# A hydroxyl radical's dilution cancels by the time it becomes water

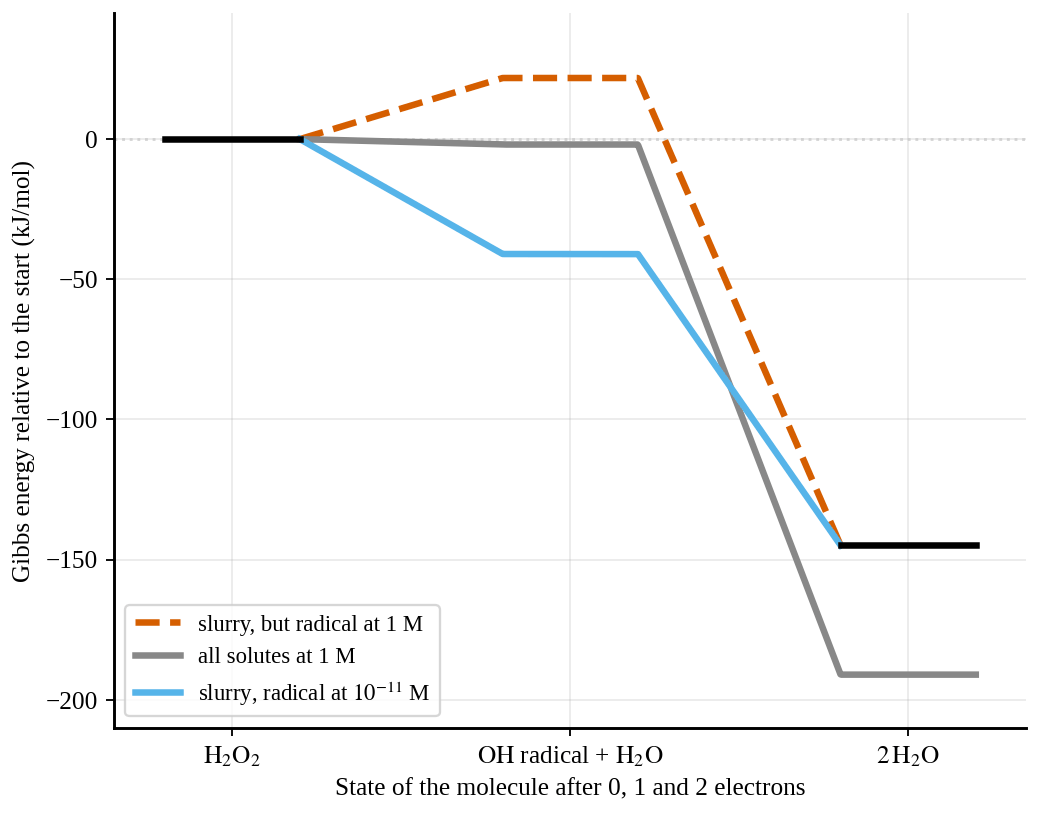

Follow one hydroxyl radical in a model acidic polishing slurry at 25 °C. It forms when hydrogen peroxide takes an electron from ferrous ion:

$$\mathrm{Fe^{2+}+H_2O_2+H^+\to Fe^{3+}+{}^\bullet OH+H_2O}$$

A second electron turns it into water:

$$\mathrm{Fe^{2+}+{}^\bullet OH+H^+\to Fe^{3+}+H_2O}$$

**Claim.** Diluting the radical, with all else fixed, lowers the middle level and leaves the final level where it was.

**Proof.** Let $r$ be the radical concentration divided by 1 M. In an ideal solution, its chemical potential contains $RT\ln r$, where $R$ is the gas constant and $T$ the temperature. The radical is a product of the first step and a reactant in the second, so

$$\Delta G_1=A+RT\ln r,\qquad \Delta G_2=B-RT\ln r.$$

Here $A$ and $B$ are the Gibbs energies of the two steps at $r=1$. The middle level is $\Delta G_1$; the final level is $\Delta G_1+\Delta G_2=A+B$, without $r$. ∎

**Test.** Each tenfold dilution should lower the middle level by $RT\ln 10=5.71$ kJ/mol. Eleven of them, from 1 M to $10^{-11}$ M, make 63 kJ/mol. Measure the drop from the dashed orange plateau to the light blue one, then follow both lines to the right: they end on the same black bar. The grey line ends elsewhere because its other concentrations differ too.

The orange plateau also tells how much dilution the first step needs. Divide its height above zero by 5.71: the answer is just under four tenfold dilutions. Below roughly $10^{-4}$ M radical, then, the first electron transfer runs downhill. The remaining dilution, to the $10^{-11}$ M estimated from rough rate constants, deepens the blue plateau and takes the same energy from the second step.

The drawn route is an energy account: in this slurry, most radicals react with peroxide before they meet a second ferrous ion.